What moves the quantum threshold shift?

Lecturer: Take a model InGaAs-on-insulator transistor with a film of thickness t = 8 nm at 50 K. Across the film the electrons have an assumed constant mass mz = 0.045 m₀, where m₀ is the free-electron mass. The walls are hard and the vertical field in the film is zero. Front-gate coupling is ideal: each extra volt on the gate lowers every electron level by 1 eV relative to the source Fermi level.

Threshold is the gate voltage at which the lowest level lies a chosen energy δ above that Fermi level. The quantum shift ΔV is the threshold with confinement minus the threshold without it, for the same δ.

Now change one thing at a time:
(a) t becomes 7 nm
(b) t becomes 9 nm
(c) mz becomes an assumed 0.050 m₀
(d) the temperature becomes 100 K, with t and mz fixed
Which way does ΔV go, and how far?

Student: Why is there a shift at all? The band edge is the same.

Lecturer: The wave function must vanish at both walls. The lowest state is sin(πz/t), and its kinetic energy puts it E₁ = π²ħ²/(2 mz t²) above the band edge. The gate has to make up E₁, so with q the elementary charge

ΔV = E₁/q = π²ħ²/(2 q mz t²).

Student: Then (a) and (b) are easy. The thickness changes by one eighth, so ΔV rises or falls by one eighth.

Lecturer: Right directions, wrong size. ΔV goes as 1/t², so a small thickness error dt changes it by

−π²ħ² dt/(q mz t³) = −2 ΔV dt/t.

That is one quarter here, to first order. The slope also steepens as t shrinks, so thinning raises ΔV by more than equal thickening lowers it.

Student: In (c) the electrons are heavier and harder to move. Surely ΔV rises?

Lecturer: It falls. The walls fix the wavenumber at π/t, and the kinetic energy at a fixed wavenumber goes as 1/mz. The mass grows by one ninth, so ΔV drops by one tenth.

Student: But (d) must matter. Warmer electrons reach higher levels, so I need less gate voltage.

Lecturer: You may choose a new δ at the new temperature, and that moves both thresholds. It moves them equally, so their difference ΔV stays put.

Student: Let me see numbers.

Lecturer: The starting value is ΔV = 131 mV.

(a) ΔV = 171 mV, up by 40.0 mV
(b) ΔV = 103 mV, down by 27.4 mV
(c) ΔV = 118 mV, down by 13.1 mV
(d) ΔV = 131 mV, no change

Student: Your small-error formula gives 32.6 mV for both (a) and (b). It matches neither.

Lecturer: It follows the tangent at 8 nm, while ΔV follows a curve that bends upward. The tangent therefore underestimates the rise in (a) and overestimates the fall in (b). For these finite steps, take the difference of the two full values of ΔV.

The full curve lies above its tangent on both sides of 8 nm, and for equal steps the gap is wider on the thin side. Plotted is ΔV against film thickness with mz held at 0.045 m₀; the points mark the starting film and cases (a) and (b).

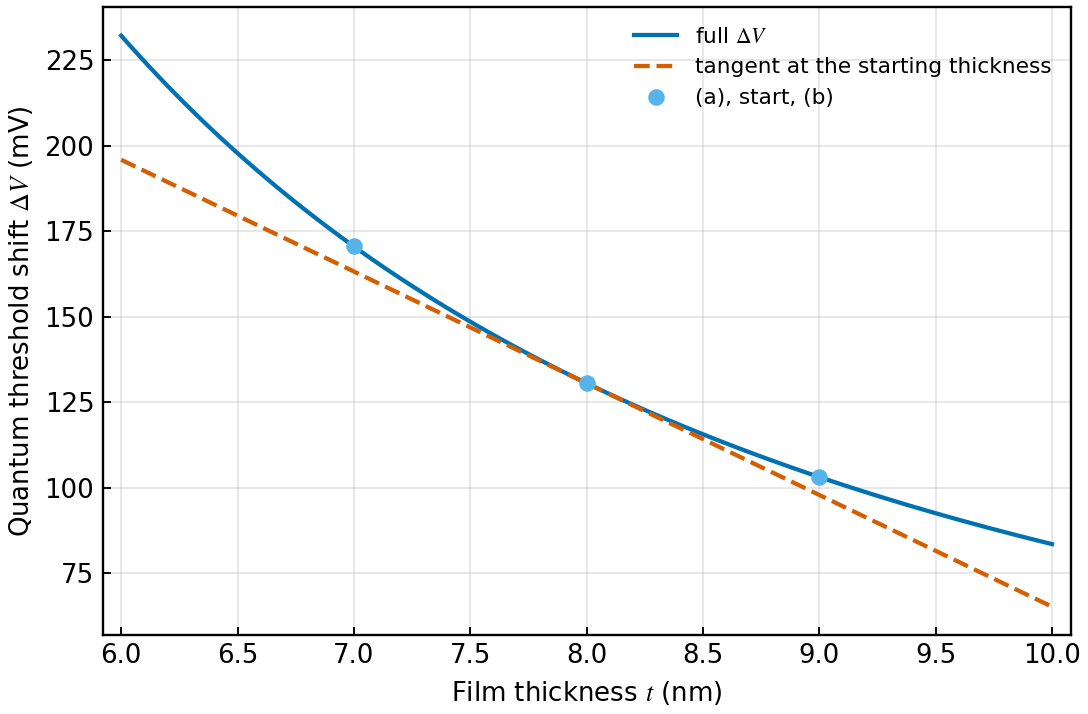

